# Wigner's normal form of antiunitary operators

## Conventions and statement

Let $\mathcal H$ be a complex Hilbert space of finite dimension $N$, with an inner product antilinear in its first argument. A star denotes complex conjugation. An invertible operator $A$ is **antiunitary** if

$$A(a\phi+b\psi)=a^*A\phi+b^*A\psi,\qquad \langle A\phi|A\psi\rangle=\langle\psi|\phi\rangle . \tag{1}$$

In an orthonormal basis $A=UK$, where $K$ conjugates components and the columns of the unitary matrix $U$ are the images of the basis vectors. The square $A^2$ is linear and unitary, with matrix $UU^*$. If the columns of a unitary matrix $V$ form a new basis, $U$ is replaced by $V^\dagger UV^*$.

**Theorem.** There is an orthonormal basis of $\mathcal H$ consisting of invariant vectors, $Ae=e$, and of pairs $(u,v)$ with

$$Au=e^{-i\theta/2}v,\qquad Av=e^{i\theta/2}u,\qquad 0<\theta\le\pi . \tag{2}$$

In this basis $U$ is the direct sum of a unit matrix and blocks $W(\theta)$, where

$$W(\theta)=\begin{pmatrix}0&e^{i\theta/2}\\ e^{-i\theta/2}&0\end{pmatrix},\qquad WW^*=\begin{pmatrix}e^{i\theta}&0\\0&e^{-i\theta}\end{pmatrix}. \tag{3}$$

The spectrum of $A^2$, with multiplicities, is closed under conjugation, and the eigenvalue $-1$ has even multiplicity. If $A^2$ is a multiple of the identity, it equals $+1$ or $-1$.

Both derivations use one consequence of (1). If $A$ maps a finite-dimensional subspace $S$ into itself, it takes an orthonormal basis of $S$ to another one, so $AS=S$. For $\psi\perp S$ and $\phi\in S$ we then have $\langle A\phi|A\psi\rangle=\langle\psi|\phi\rangle=0$. Hence **the orthogonal complement of an invariant subspace is invariant**.

## First derivation: the eigenspaces of the square

By the spectral theorem for unitary operators, $\mathcal H$ is the orthogonal sum of the eigenspaces $\mathcal E_w$ of $A^2$, with $|w|=1$. Since $A$ commutes with its own square, a vector $\psi\in\mathcal E_w$ satisfies

$$A^2(A\psi)=A(w\psi)=w^*A\psi . \tag{4}$$

Thus $A$ maps $\mathcal E_w$ into $\mathcal E_{w^*}$, and likewise $\mathcal E_{w^*}$ into $\mathcal E_w$. It preserves orthonormality, so the two spaces have equal dimension. This proves closure of the spectrum under conjugation. Three cases remain.

**Nonreal eigenvalues.** Label each conjugate pair by the member $w=e^{i\theta}$ with $0<\theta<\pi$. Choose an orthonormal basis $u_n$ of $\mathcal E_w$ and define $v_n=e^{i\theta/2}Au_n$. The $v_n$ form an orthonormal basis of $\mathcal E_{w^*}$, which is orthogonal to $\mathcal E_w$. Their definition is the first relation in (2), and the second follows from

$$Av_n=e^{-i\theta/2}A^2u_n=e^{i\theta/2}u_n .$$

**The eigenvalue $-1$.** Take a unit vector $u\in\mathcal E_{-1}$. Equation (1), with $\phi=Au$ and $\psi=u$, gives

$$\langle u|Au\rangle=\langle A^2u|Au\rangle=-\langle u|Au\rangle ,$$

so $Au\perp u$. The vector $v=iAu$ obeys $Au=-iv$ and $Av=iu$, which is (2) with $\theta=\pi$. The plane spanned by $u$ and $v$ is invariant, and so is its complement in $\mathcal E_{-1}$. Repeating the construction there removes two dimensions at a time until $\mathcal E_{-1}$ is exhausted. Its dimension is therefore even.

**The eigenvalue $+1$.** Every $\psi\in\mathcal E_1$ can be written as

$$\psi=\psi_1+i\psi_2,\qquad \psi_1=\frac{\psi+A\psi}{2},\qquad \psi_2=\frac{\psi-A\psi}{2i},$$

and antilinearity gives $A\psi_1=\psi_1$ and $A\psi_2=\psi_2$. The invariant vectors form a real vector space $\mathcal F$. For two of them, (1) reads $\langle\phi|\psi\rangle=\langle\psi|\phi\rangle$, so their inner product is real. Gram–Schmidt orthonormalisation within $\mathcal F$ therefore uses real coefficients and produces invariant vectors. Because $\mathcal E_1=\mathcal F+i\mathcal F$, these form an orthonormal basis of $\mathcal E_1$.

The three cases together give the basis of the theorem. If $A^2=w\mathbb 1$, equation (4) requires $w=w^*$, and $|w|=1$ leaves $w=\pm1$.

## Second derivation: a maximum principle

This route constructs the blocks without diagonalising $A^2$. Consider the real function

$$f(\psi)=\operatorname{Re}\langle\psi|A\psi\rangle .$$

It is continuous and the unit sphere is compact, so it attains a maximum $c$ at some unit vector $x$. The replacement $\psi\to e^{i\gamma}\psi$ multiplies $\langle\psi|A\psi\rangle$ by $e^{-2i\gamma}$, so this overlap can be made real and nonnegative. It follows that $c$ is also the maximum of its modulus and that

$$\langle x|Ax\rangle=c,\qquad 0\le c\le1 ,$$

where the upper bound is the Cauchy–Schwarz inequality.

The function $f(\psi)-c\langle\psi|\psi\rangle$ is homogeneous of degree two under real scaling. It is therefore nonpositive on all of $\mathcal H$, and it vanishes at $x$. Put $\psi=x+t\eta$ with $t$ real and $\eta$ arbitrary. The derivative at $t=0$ must vanish:

$$\operatorname{Re}\big[\langle\eta|Ax\rangle+\langle x|A\eta\rangle-2c\langle\eta|x\rangle\big]=0 .$$

By (1), $\langle x|A\eta\rangle=\langle\eta|A^{-1}x\rangle$. The bracket is then the inner product of $\eta$ with $Ax+A^{-1}x-2cx$. Choosing $\eta$ equal to this vector shows that its norm is zero. Applying $A$ and using that $c$ is real, we obtain

$$A^2x=2c\,Ax-x . \tag{5}$$

If $c=1$, then $\|Ax-x\|^2=2-2c=0$, and $x$ is an invariant vector.

If $c<1$, write $c=\cos(\theta/2)$ and $s=\sin(\theta/2)$ with $0<\theta\le\pi$, and define $y=(Ax-cx)/s$. From $\langle x|Ax\rangle=c$ we find $\langle x|y\rangle=0$ and $\|y\|^2=(1-c^2)/s^2=1$. Equation (5) gives $Ay=(cAx-x)/s$, and substituting $Ax=cx+sy$ yields

$$Ax=cx+sy,\qquad Ay=-sx+cy . \tag{6}$$

The complex plane spanned by $x$ and $y$ is invariant, and in this basis the block of $U$ is a real rotation through $\theta/2$.

In either case we have split off an invariant subspace. Its complement is invariant too, so we maximise $f$ there and continue. After at most $N$ steps, $U$ is a direct sum of a unit matrix and rotations (6).

To reach (2), set

$$u=\frac{x-iy}{\sqrt2},\qquad v=\frac{x+iy}{\sqrt2}.$$

These vectors are orthonormal, and antilinearity gives

$$Au=\frac{Ax+iAy}{\sqrt2}=(c-is)\,v,\qquad Av=\frac{Ax-iAy}{\sqrt2}=(c+is)\,u .$$

This is (2). In the basis $(x,y)$, the square $A^2$ is a real rotation through $\theta$, with eigenvalues $e^{\pm i\theta}$. Its spectrum is thus closed under conjugation, and $-1$ occurs twice for each block with $\theta=\pi$. A rotation with $0<\theta<\pi$ is not a multiple of the identity. A scalar $A^2$ therefore requires either that there are no planes, giving $+1$, or that $\mathcal H$ consists of planes with $\theta=\pi$, giving $-1$.

## What each route assumes

Both routes use the two properties (1) and the invariance of orthogonal complements. Neither assumes a Hamiltonian, a group containing $A$, or a value of $A^2$.

**The first route assumes a complete orthonormal set of eigenvectors of $A^2$.** Finite dimension supplies it through the spectral theorem. The proof extends to any separable Hilbert space in which this premise holds, including the cases $A^2=\pm1$. In $\mathcal E_{-1}$ one runs through a countable basis and takes as each new $u$ the normalised part of the next vector orthogonal to the pairs already built, skipping zero remainders. In $\mathcal E_1$ one takes an orthonormal basis of the closed real space $\mathcal F$.

This route also identifies the invariants, since the blocks are fixed by the eigenvalues of $A^2$ and their multiplicities. Two antiunitary operators on $\mathcal H$ are therefore unitarily equivalent if and only if their squares have the same spectrum with multiplicities.

**The second route assumes that each maximum is attained and that the steps exhaust the space.** Finite dimension supplies both, through compactness and counting. No spectral theorem enters, and the eigenvectors of $A^2$ come out as a result. Successive maxima are taken over shrinking spheres, so the first is the largest:

$$\max_{\|\psi\|=1}|\langle\psi|A\psi\rangle|=\cos(\theta_{\min}/2).$$

Here $\theta_{\min}$ is the smallest block angle, counted as zero if there is an invariant vector.

The premises cannot simply be dropped. On pairs $\psi=(g_1,g_2)$ of square-integrable functions of $\theta\in(0,\pi)$, define

$$A(g_1,g_2)=\big(e^{i\theta/2}g_2^*,\;e^{-i\theta/2}g_1^*\big).$$

Then $A^2$ multiplies the components by $e^{\pm i\theta}$. An eigenfunction would be supported at a single point, so there is none, and no basis of the form (2) exists. Correspondingly, the overlap $\langle\psi|A\psi\rangle=2\int_0^\pi\cos(\theta/2)\,g_1^*g_2^*\,d\theta$ has modulus below 1 for every unit vector. It approaches 1 when $g_1=g_2$ is real and concentrated near $\theta=0$, so the maximum is not attained.

## Real and quaternionic structures

Since $(e^{i\gamma}A)^2=A^2$, a phase convention cannot change the sign of a scalar square. Let $H$ be a Hermitian operator commuting with $A$.

For $A^2=+1$ the normal form is $A=K$, a **real structure**. In a basis of invariant vectors,

$$\langle e_m|He_n\rangle=\langle AHe_n|Ae_m\rangle=\langle He_n|e_m\rangle=\langle e_m|He_n\rangle^* , \tag{7}$$

so $H$ is a real symmetric matrix.

For $A^2=-1$, the real-linear maps $i$, $A$ and $iA$ anticommute in pairs, and each squares to $-1$. They generate the quaternion algebra and define a **quaternionic structure**. Each eigenspace of $H$ is invariant under $A$, so the theorem applies within it and its dimension is even. This is Kramers degeneracy.

## $C_2T$ in a model of twisted bilayer graphene

Consider spinless electrons on two honeycomb layers twisted about a common hexagon centre. The rotation $C_2$ through $\pi$ about this axis exchanges the two sublattices of each layer and reverses momentum. Time reversal $T$ also reverses momentum, so $A=C_2T$ preserves momentum and layer. With $C_2^2=T^2=1$ and $C_2T=TC_2$, we have $A^2=+1$.

We define the model by coupling one plane wave near a Dirac point of one layer to three plane waves of the other. The Pauli matrices $\sigma_x,\sigma_y,\sigma_z$ act on the sublattice, $\boldsymbol\sigma=(\sigma_x,\sigma_y)$, and the momentum $\mathbf k$ is measured in units of the separation of the two layers' Dirac points. With an energy scale $E_0$ and real couplings $\alpha_0,\alpha_1$,

$$H(\mathbf k)=E_0\begin{pmatrix}\mathbf k\cdot\boldsymbol\sigma&\tau_1&\tau_2&\tau_3\\ \tau_1&(\mathbf k+\mathbf q_1)\cdot\boldsymbol\sigma&0&0\\ \tau_2&0&(\mathbf k+\mathbf q_2)\cdot\boldsymbol\sigma&0\\ \tau_3&0&0&(\mathbf k+\mathbf q_3)\cdot\boldsymbol\sigma\end{pmatrix},$$

where $\tau_j=\alpha_0+\alpha_1\mathbf n_j\cdot\boldsymbol\sigma$, $\mathbf n_j=(\cos\beta_j,\sin\beta_j)$, $\mathbf q_j=(\sin\beta_j,-\cos\beta_j)$ and $\beta_j=2\pi(j-1)/3$.

In this basis $A=(\mathbb 1_4\otimes\sigma_x)K$. The operator $\sigma_xK$ commutes with $\sigma_x$ and $\sigma_y$ and anticommutes with $\sigma_z$, so $A$ commutes with $H(\mathbf k)$. Its invariant vectors $(1,1)/\sqrt2$ and $(i,-i)/\sqrt2$ form the columns of a matrix $V$ with

$$V^\dagger\sigma_xV=\sigma_z,\qquad V^\dagger\sigma_yV=-\sigma_x,\qquad V^\dagger\sigma_zV=-\sigma_y . \tag{8}$$

The single change of basis $\mathbb 1_4\otimes V$ thus makes $H(\mathbf k)$ real at every $\mathbf k$, as (7) requires.

**Stability of band crossings.** Suppose two bands touch at a point and are separated from the others nearby. Their spectral projector is real and smooth there, so they have a smooth real orthonormal basis, in which the Hamiltonian is $d_0+d_1\sigma_x+d_3\sigma_z$. A crossing requires $d_1=d_3=0$, two equations for the two components of $\mathbf k$. If their Jacobian is nonzero, the implicit function theorem shows that the crossing persists under every sufficiently small smooth perturbation commuting with $A$.

The model has such a crossing. Write $Q_j=\mathbf q_j\cdot\boldsymbol\sigma$, so that $Q_j^2=1$. For $Y=Q_j$ or $\sigma_z$, both of which anticommute with $\mathbf n_j\cdot\boldsymbol\sigma$, we have $\tau_jY\tau_j=(\alpha_0^2-\alpha_1^2)Y$. Since $\sum_j\mathbf q_j=\sum_j\mathbf n_j=0$, the kernel of $H(0)$ consists of the vectors

$$\Psi=(\chi,\,-Q_1\tau_1\chi,\,-Q_2\tau_2\chi,\,-Q_3\tau_3\chi),\qquad \|\Psi\|^2=Z\|\chi\|^2,$$

with $\chi$ any two-component spinor and $Z=1+3(\alpha_0^2+\alpha_1^2)$.

A perturbation $\mathbb 1_4\otimes X$ projects on this kernel as $\big(X+\sum_j\tau_jQ_jXQ_j\tau_j\big)/Z$. Take $X=E_0\,\mathbf k\cdot\boldsymbol\sigma+m\sigma_z$, where the sublattice potential $m$ breaks $C_2T$. Resolve $\mathbf k$ along $\mathbf n_j$ and $\mathbf q_j$, and use

$$\tau_j(\mathbf n_j\cdot\boldsymbol\sigma)\tau_j=(\alpha_0^2+\alpha_1^2)\,\mathbf n_j\cdot\boldsymbol\sigma+2\alpha_0\alpha_1,\qquad \sum_j\mathbf n_j\mathbf n_j^{\mathsf T}=\sum_j\mathbf q_j\mathbf q_j^{\mathsf T}=\tfrac32\,\mathbb 1 .$$

To first order in $\mathbf k$ and $m$ the result is

$$H_{\rm eff}=E_0\frac{1-3\alpha_1^2}{Z}\,\mathbf k\cdot\boldsymbol\sigma+m\,\frac{1+3\alpha_1^2-3\alpha_0^2}{Z}\,\sigma_z . \tag{9}$$

For $m=0$ and $3\alpha_1^2\ne1$, equations (8) and (9) give a nonzero Jacobian, so the crossing is stable. The term in $m$ becomes proportional to the imaginary matrix $\sigma_y$ in the invariant basis, and it opens a gap when its coefficient is nonzero.

For the assumed parameters $E_0=$ 200 meV, $\alpha_0=$ 0.4 and $\alpha_1=$ 0.5, the model's cone at $m=0$ has energies $\pm$ 22.4 meV $\times\,|\mathbf k|$. An assumed $m=$ 1 meV splits the two levels at $\mathbf k=0$ by 1.139 meV according to (9), and by 1.139 meV according to diagonalisation of the $8\times8$ matrix.

What happens to the crossing when $C_2T$ is broken? The figure shows the splitting of the two middle bands of the full $8\times8$ matrix against $k_x$ at $k_y=0$, with the same $E_0$, $\alpha_0$ and $\alpha_1$, for $m=0$ and for $m=$ 1 meV, together with the prediction of (9) for the latter. With the symmetry intact the splitting falls linearly to zero at $\mathbf k=0$, whereas the sublattice potential makes it level off at a gap of 1.139 meV, as (9) describes for small $k_x$.

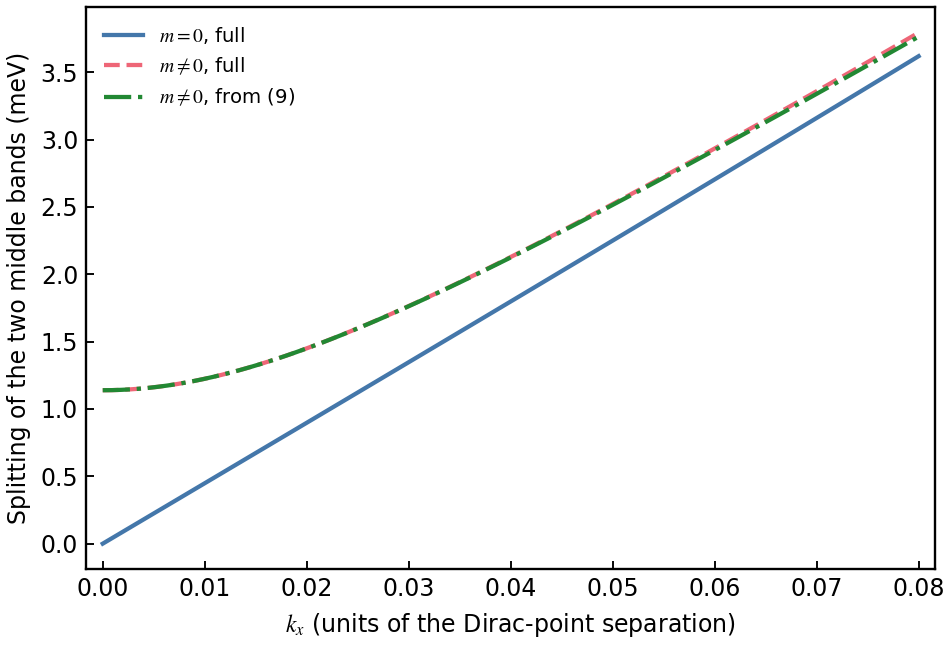

